\appendix
\section{Interface toughness of mould compound on a copper leadframe, inferred from warpage}

One mismatch strain both bends a bonded strip and drives its delamination. For mould compound on copper, three readings of the bow and one delamination temperature determine four parameters: the Young's modulus and the expansion coefficient of the compound, the temperature at which the mismatch vanishes, and the toughness of the interface. We derive the forward relations, invert them in closed form and carry the reading errors through to each parameter.

\subsection{Premises and data}

A strip of length $L_0$ consists of mould compound (layer 1) on a copper leadframe (layer 2), with thicknesses $h_i$, Young's moduli $E_i$ and expansion coefficients $\alpha_i$. The model rests on four premises.
\begin{enumerate}
\item The layers are homogeneous, isotropic and linearly elastic, with properties independent of temperature. The temperature $T$ is uniform and no external load acts.
\item The strip is narrow: its layers are Euler--Bernoulli beams in uniaxial stress, with small slopes. Forces, stiffnesses and energies are taken per unit width.
\item Where bonded, the layers share one curvature. They are joined by an attach layer of vanishing thickness, which slips by its compliance $c$ times the shear stress.
\item A crack runs in from one free end and has traction-free faces. It advances when the energy release rate $G$ reaches a constant toughness $G_c$.
\end{enumerate}
With $\varepsilon_i^*$ the strain that layer $i$ would have if free, the mismatch strain is
\begin{equation}
\Delta\varepsilon=\varepsilon_1^*-\varepsilon_2^*=\Delta\alpha\,(T_0-T),\qquad \Delta\alpha=\alpha_2-\alpha_1 .
\label{eq:mismatch}
\end{equation}
The unknowns are $E_1$, $\alpha_1$, $T_0$ and $G_c$.

All readings are made up for this exercise, so the inferred values describe a model compound. Two intact strips, A and B, have $L_0=40$~mm and $h_2=0.25$~mm and differ in mould thickness. Their bow $w$ is the height of the midpoint above the chord of a central span $L=20$~mm, counted positive when the mould side is convex. Table~\ref{tab:data} gives it at $T_{\mathrm{lo}}=298$~K and, marked by a hat, at $T_{\mathrm{hi}}=398$~K. A third strip, built like B, has a starter crack of length $a=10$~mm at one end. On cooling, this crack begins to run at $T_c=233$~K.

\begin{table}[ht]
\centering
\caption{Bow readings made up for the exercise.}
\label{tab:data}
\begin{tabular}{lccc}
\hline
Strip & $h_1$ (mm) & Bow at $T_{\mathrm{lo}}$ ($\mu$m) & Bow at $T_{\mathrm{hi}}$ ($\mu$m)\\
\hline
A & $0.20$ & $w_A=133.6$ & $\hat w_A=42.7$\\
B & $1.00$ & $w_B=67.5$ & $\hat w_B=21.9$\\
\hline
\end{tabular}
\end{table}

The reading errors are independent and have zero mean, with standard deviations $\sigma_w=0.5~\mu$m for each bow and $\sigma_T=2$~K for $T_c$. The dimensions and the two set temperatures are taken as free of error. The reading $\hat w_A$ is held back as a check.

For copper we use the compiled room-temperature values $C_{11}=168.3$~GPa, $C_{12}=121.2$~GPa and $C_{44}=75.7$~GPa (Blaschke), and $\alpha_2=16.5$~ppm/K (Kaye and Laby). The leadframe is assumed to be an untextured polycrystal. Its bulk modulus is then $\mathcal{K}=(C_{11}+2C_{12})/3$, and its shear modulus $\mu$ lies between the Reuss and Voigt bounds,
\begin{equation}
\mu_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})},\qquad
\mu_V=\frac{C_{11}-C_{12}+3C_{44}}{5}.
\label{eq:bounds}
\end{equation}
Taking their arithmetic mean for $\mu$ gives $E_2=9\mathcal{K}\mu/(3\mathcal{K}+\mu)=127.7$~GPa.

\subsection{Driving force and bow}

Let $N(x)$ be the tensile force in the copper at position $x$ along the strip. Force balance puts $-N$ in the mould. The two forces act at the layer midplanes, a distance $(h_1+h_2)/2$ apart, so moment balance fixes the curvature $\kappa$, which has the sign convention of $w$:
\begin{equation}
\kappa=\frac{N(h_1+h_2)}{2(D_1+D_2)},\qquad D_i=\frac{E_ih_i^3}{12}.
\label{eq:moment}
\end{equation}
The axial strains of the two facing surfaces are
\begin{equation}
\varepsilon_1=\varepsilon_1^*-\frac{N}{E_1h_1}-\frac{\kappa h_1}{2},\qquad
\varepsilon_2=\varepsilon_2^*+\frac{N}{E_2h_2}+\frac{\kappa h_2}{2}.
\end{equation}
The slip $s$ is the displacement of the copper face minus that of the mould face. With a prime for $d/dx$, it obeys $s'=\varepsilon_2-\varepsilon_1=SN-\Delta\varepsilon$, where
\begin{equation}
S=\frac{1}{E_1h_1}+\frac{1}{E_2h_2}+\frac{(h_1+h_2)^2}{4(D_1+D_2)}.
\label{eq:S}
\end{equation}
Axial equilibrium of the copper requires $N'=s/c$, whence $cN''=SN-\Delta\varepsilon$.

The detached arms have free ends and free faces, so they carry no stress and store no energy. Thus $N$ vanishes at both ends of the bonded length $\ell=L_0-a$. With $x$ measured from the middle of that length,
\begin{equation}
N(x)=\frac{\Delta\varepsilon}{S}\left[1-\frac{\cosh\lambda x}{\cosh(\lambda\ell/2)}\right],\qquad \lambda=\sqrt{S/c}.
\label{eq:N}
\end{equation}
Stretching and bending together store $SN^2/2$ per unit length, and the attach layer stores $s^2/(2c)=cN'^2/2$. Integration by parts over the bonded length gives the total energy
\begin{equation}
U=\frac12\int\left(SN^2+cN'^2\right)dx=\frac{\Delta\varepsilon}{2}\int N\,dx
=\frac{\Delta\varepsilon^2}{2S}\left[\ell-\frac{2}{\lambda}\tanh\frac{\lambda\ell}{2}\right].
\end{equation}
No external work is done, so at fixed temperature
\begin{equation}
G=-\frac{\partial U}{\partial a}=\frac{\partial U}{\partial\ell}=\frac{\Delta\varepsilon^2}{2S}\tanh^2\frac{\lambda\ell}{2}.
\label{eq:Gfull}
\end{equation}
For $\lambda\ell\gg1$ this becomes the steady driving force
\begin{equation}
G_{\mathrm{ss}}=\frac{\Delta\varepsilon^2}{2S},
\label{eq:Gss}
\end{equation}
which contains neither the crack length nor the attach compliance. The compliance sets the length $1/\lambda$ of the end zones. The zone at the tip moves along unchanged, and the net effect of an advance is to turn uniformly stressed strip into unstressed arms.

Away from the end zones $N=\Delta\varepsilon/S$, the curvature is uniform and $w=\kappa L^2/8$. Introduce the ratios $m=h_1/h_2$ and $n=E_1/E_2$, and the polynomial
\begin{equation}
P=1+qn+m^4n^2,\qquad q=4m+6m^2+4m^3 .
\end{equation}
Equation~\eqref{eq:S} then reads $S=P/[E_2h_2\,nm(1+nm^3)]$, and Eq.~\eqref{eq:moment} gives
\begin{equation}
w=k\,\Delta\varepsilon,\qquad k=\frac{3L^2}{4h_2}\,\frac{nm(1+m)}{P}.
\label{eq:bow}
\end{equation}
Eliminating $\Delta\varepsilon$ from Eq.~\eqref{eq:Gss} expresses the driving force through the bow of an intact strip at the same temperature:
\begin{equation}
G_{\mathrm{ss}}=\frac{8E_2h_2^3}{9L^4}\,\frac{P\,(1+nm^3)}{nm(1+m)^2}\,w^2 .
\label{eq:Gw}
\end{equation}

\subsection{Inversion}

Subscripts A and B denote quantities evaluated at $m_A=0.80$ and $m_B=4.0$. At one temperature both strips have the same mismatch, which therefore cancels from the ratio of their bows:
\begin{equation}
r\equiv\frac{w_A}{w_B}\,\frac{m_B(1+m_B)}{m_A(1+m_A)}=\frac{P_B}{P_A}.
\label{eq:r}
\end{equation}
This is a quadratic equation for the modulus ratio,
\begin{equation}
un^2+vn-(r-1)=0,\qquad u=m_B^4-rm_A^4,\qquad v=q_B-rq_A .
\end{equation}
Comparing $P_B$ with $P_A$ term by term shows that any $n>0$ gives $1<r<(m_B/m_A)^4$. Conversely, for $r$ in this interval both $u$ and $r-1$ are positive, so the two roots have opposite signs. The admissible solution is therefore unique:
\begin{equation}
n=\frac{\sqrt{v^2+4u(r-1)}-v}{2u}.
\label{eq:n}
\end{equation}
The readings give $r=27.49$, inside the interval, and $n=0.167$.

With $n$ known, Eq.~\eqref{eq:bow} gives $k_B=57.6$~mm. The bow of B is linear in temperature, and its slope and zero yield
\begin{equation}
\Delta\alpha=\frac{w_B-\hat w_B}{k_B\,(T_{\mathrm{hi}}-T_{\mathrm{lo}})},\qquad
T_0=T_{\mathrm{lo}}+(T_{\mathrm{hi}}-T_{\mathrm{lo}})\frac{w_B}{w_B-\hat w_B}.
\label{eq:thermal}
\end{equation}
The values are $\Delta\alpha=7.92$~ppm/K and $T_0=446.0$~K. Since $\Delta\alpha>0$, cooling below $T_0$ puts a net tension on the copper.

The same straight line gives the bow that an intact strip B would have at the delamination temperature,
\begin{equation}
w_c=(1+t)\,w_B-t\,\hat w_B,\qquad t=\frac{T_{\mathrm{lo}}-T_c}{T_{\mathrm{hi}}-T_{\mathrm{lo}}}.
\label{eq:wc}
\end{equation}
Here $t=0.65$ and $w_c=97.1~\mu$m. Inserting $w_c$, $m_B$ and $n$ in Eq.~\eqref{eq:Gw} gives $G_c=5.08$~J/m$^2$.

The extrapolation to $T_0$ and $T_c$ is shown in the figure, which plots the bow of Eqs.~\eqref{eq:mismatch} and \eqref{eq:bow} against temperature for intact strips A ($h_1=0.20$~mm) and B ($h_1=1.00$~mm), with the inferred $n$, $\Delta\alpha$ and $T_0$. The two readings of B fix its line, which falls to zero at $T_0=446.0$~K and, on cooling to $T_c=233$~K, reaches the bow $w_c=97.1~\mu$m that sets the toughness. The line of A runs through $w_A$ to the same zero and passes close to the reading $\hat w_A$, which was not used in the inversion.

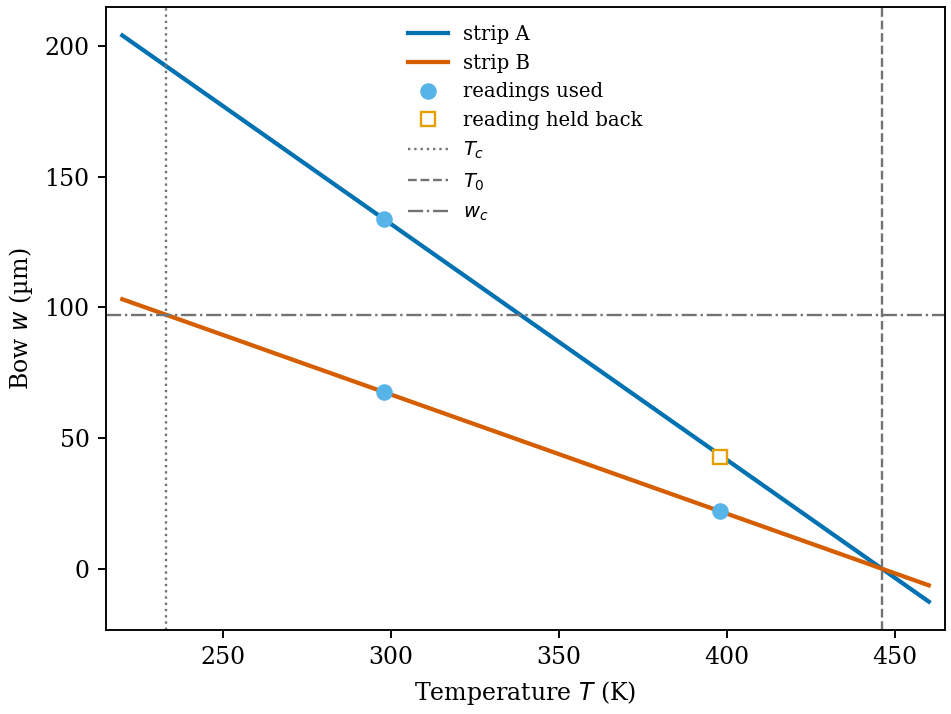

The inversion has used the long-strip limit, which can now be checked. Assume that the attach compliance is at most $0.5~\mu$m/MPa. Strip B has the smaller $S$ and hence the longer end zones, with $1/\lambda\le1.34$~mm. By Eq.~\eqref{eq:N}, the curvature within the span falls short of its uniform value by at most the fraction $\cosh(\lambda L/2)/\cosh(\lambda L_0/2)$, which does not exceed $0.056\,\%$. The bow is an integral of the curvature with positive weight and obeys the same bound, which is below $\sigma_w$ for every reading. For the cracked strip, Eqs.~\eqref{eq:Gfull} and \eqref{eq:Gss} differ by less than one part in a million.

\subsection{Propagation of the reading errors}

Let $\delta$ denote a change to first order in the reading errors, at fixed copper properties, and define
\begin{equation}
p=\frac{\partial\ln P}{\partial\ln n}=\frac{qn+2m^4n^2}{P}.
\end{equation}
The logarithmic differential of Eq.~\eqref{eq:r} is
\begin{equation}
\frac{\delta n}{n}=\frac{1}{p_B-p_A}\left(\frac{\delta w_A}{w_A}-\frac{\delta w_B}{w_B}\right).
\label{eq:dn}
\end{equation}
At the root, the derivative of $P_B-rP_A$ with respect to $n$ is $2un+v$. Multiplying it by $n/P_B$ and using Eq.~\eqref{eq:n} shows that
\begin{equation}
p_B-p_A=\frac{n}{P_B}\sqrt{v^2+4u(r-1)}>0 .
\end{equation}
The inversion is thus regular for distinct thicknesses, while the factor $1/(p_B-p_A)$ diverges as $m_A$ approaches $m_B$. Here $p_A=0.609$ and $p_B=1.088$, so a relative error in the bow ratio is amplified $2.09$ times in $n$.

Equation~\eqref{eq:bow} implies $\partial\ln k/\partial\ln n=1-p$. Differentiating Eqs.~\eqref{eq:thermal} then gives
\begin{align}
\frac{\delta\Delta\alpha}{\Delta\alpha}&=\frac{\delta w_B-\delta\hat w_B}{w_B-\hat w_B}+(p_B-1)\frac{\delta n}{n},\\
\delta T_0&=(T_{\mathrm{hi}}-T_{\mathrm{lo}})\,\frac{w_B\,\delta\hat w_B-\hat w_B\,\delta w_B}{(w_B-\hat w_B)^2}.
\end{align}
Likewise, Eqs.~\eqref{eq:wc} and \eqref{eq:Gw} give
\begin{align}
\delta w_c&=(1+t)\,\delta w_B-t\,\delta\hat w_B-\frac{w_B-\hat w_B}{T_{\mathrm{hi}}-T_{\mathrm{lo}}}\,\delta T_c,\label{eq:dwc}\\
\frac{\delta G_c}{G_c}&=2\,\frac{\delta w_c}{w_c}+g\,\frac{\delta n}{n},\qquad
g=p_B-1+\frac{nm_B^3}{1+nm_B^3},\label{eq:dG}
\end{align}
with $g=1.00$ for these data.

The errors of $w_c$ and $n$ are correlated, because both contain $\delta w_B$. We therefore substitute Eqs.~\eqref{eq:dn} and \eqref{eq:dwc} first and collect the coefficient of each reading. For independent readings $y_j$ with standard deviations $\sigma_j$, an inferred quantity $f$ has the first-order variance
\begin{equation}
\sigma_f^2=\sum_j\left(\frac{\partial f}{\partial y_j}\,\sigma_j\right)^2 .
\label{eq:var}
\end{equation}
Table~\ref{tab:budget} lists the signed terms.

\begin{table}[ht]
\centering
\caption{First-order shifts when one reading is raised by its standard deviation, and their root sum of squares.}
\label{tab:budget}
\begin{tabular}{lcccc}
\hline
Reading & $\delta n/n$ (\%) & $\delta\Delta\alpha/\Delta\alpha$ (\%) & $\delta T_0$ (K) & $\delta G_c/G_c$ (\%)\\
\hline
$w_A$ & $0.78$ & $0.07$ & $0$ & $0.78$\\
$w_B$ & $-1.55$ & $0.96$ & $-0.53$ & $0.15$\\
$\hat w_B$ & $0$ & $-1.10$ & $1.62$ & $-0.67$\\
$T_c$ & $0$ & $0$ & $0$ & $-1.88$\\
\hline
Total & $1.73$ & $1.46$ & $1.71$ & $2.15$\\
\hline
\end{tabular}
\end{table}

The delamination temperature contributes most to the error of $G_c$. The reading $w_B$ contributes least, because its two paths oppose each other: it shifts $G_c$ by $1.70\,\%$ through $w_c$ and by $-1.55\,\%$ through $n$. With $E_1=nE_2$ and $\alpha_1=\alpha_2-\Delta\alpha$, the model parameters and their standard deviations are
\begin{equation}
\begin{aligned}
E_1&=(21.3\pm0.4)~\mathrm{GPa}, &
\alpha_1&=(8.58\pm0.12)~\mathrm{ppm/K},\\
T_0&=(446.0\pm1.7)~\mathrm{K}, &
G_c&=(5.08\pm0.11)~\mathrm{J/m^2}.
\end{aligned}
\end{equation}

The reading held back tests whether the bow factorises into a function of thickness and a function of temperature, as Eqs.~\eqref{eq:mismatch} and \eqref{eq:bow} require. They predict $\hat w_A=w_A\hat w_B/w_B=43.3~\mu$m. By Eq.~\eqref{eq:var}, the residual $\rho$, reading minus prediction, has the variance
\begin{equation}
\sigma_\rho^2=\sigma_w^2\left[1+\frac{\hat w_B^2}{w_B^2}+\frac{w_A^2}{w_B^2}+\frac{w_A^2\hat w_B^2}{w_B^4}\right].
\end{equation}
We find $\rho=-0.65~\mu$m and $\sigma_\rho=1.17~\mu$m, so the reading agrees with the model within one standard deviation.

\subsection{Errors of scale}

Equations~\eqref{eq:n} and \eqref{eq:thermal} contain no property of copper. An error in $\alpha_2$ therefore passes unchanged into $\alpha_1$ and leaves the other three parameters alone. An error in $E_2$ multiplies $E_1$ and $G_c$ by a common factor and leaves $\alpha_1$ and $T_0$ alone. Since $E_2$ increases with $\mu$, the bounds~\eqref{eq:bounds} confine it to the range from $109.7$ to $145.1$~GPa. This places $E_1$ between $18.3$ and $24.2$~GPa, and $G_c$ between $4.37$ and $5.78$~J/m$^2$. Each limit on $G_c$ lies more than five standard deviations from the central value. More precise bows cannot narrow this range, because Eq.~\eqref{eq:bow} depends on the moduli through their ratio alone.

The premise of uniaxial stress also fixes a scale. Suppose instead that the strips are wide plates in equal biaxial stress, still with small slopes. Away from the edges, Eqs.~\eqref{eq:S} and \eqref{eq:bow} then hold with each $E_i$ replaced by $E_i/(1-\nu_i)$, where $\nu_i$ is Poisson's ratio. Each in-plane direction stores $\Delta\varepsilon^2/(2S)$ per unit area. If the front advances with unchanged shape and the layers far behind it are unstressed, both shares are released. The same readings return the same $\alpha_1$, $T_0$ and $n$, now a ratio of biaxial moduli, whereas $G_c$ is multiplied by $2/(1-\nu_2)=3.05$, with $\nu_2=(3\mathcal{K}-2\mu)/(6\mathcal{K}+2\mu)$.

Both scale factors, and $n$ as well, cancel from the ratio of driving force to toughness for a strip built like B. At $T_{\mathrm{lo}}$, Eq.~\eqref{eq:Gw} gives
\begin{equation}
\frac{G_{\mathrm{ss}}}{G_c}=\left(\frac{w_B}{w_c}\right)^2=0.483\pm0.010,
\end{equation}
where the error follows from the relative change $2(\delta w_B/w_B-\delta w_c/w_c)$ and Eqs.~\eqref{eq:dwc} and \eqref{eq:var}. The ratio is below unity, so an end crack in this strip does not advance at $T_{\mathrm{lo}}$.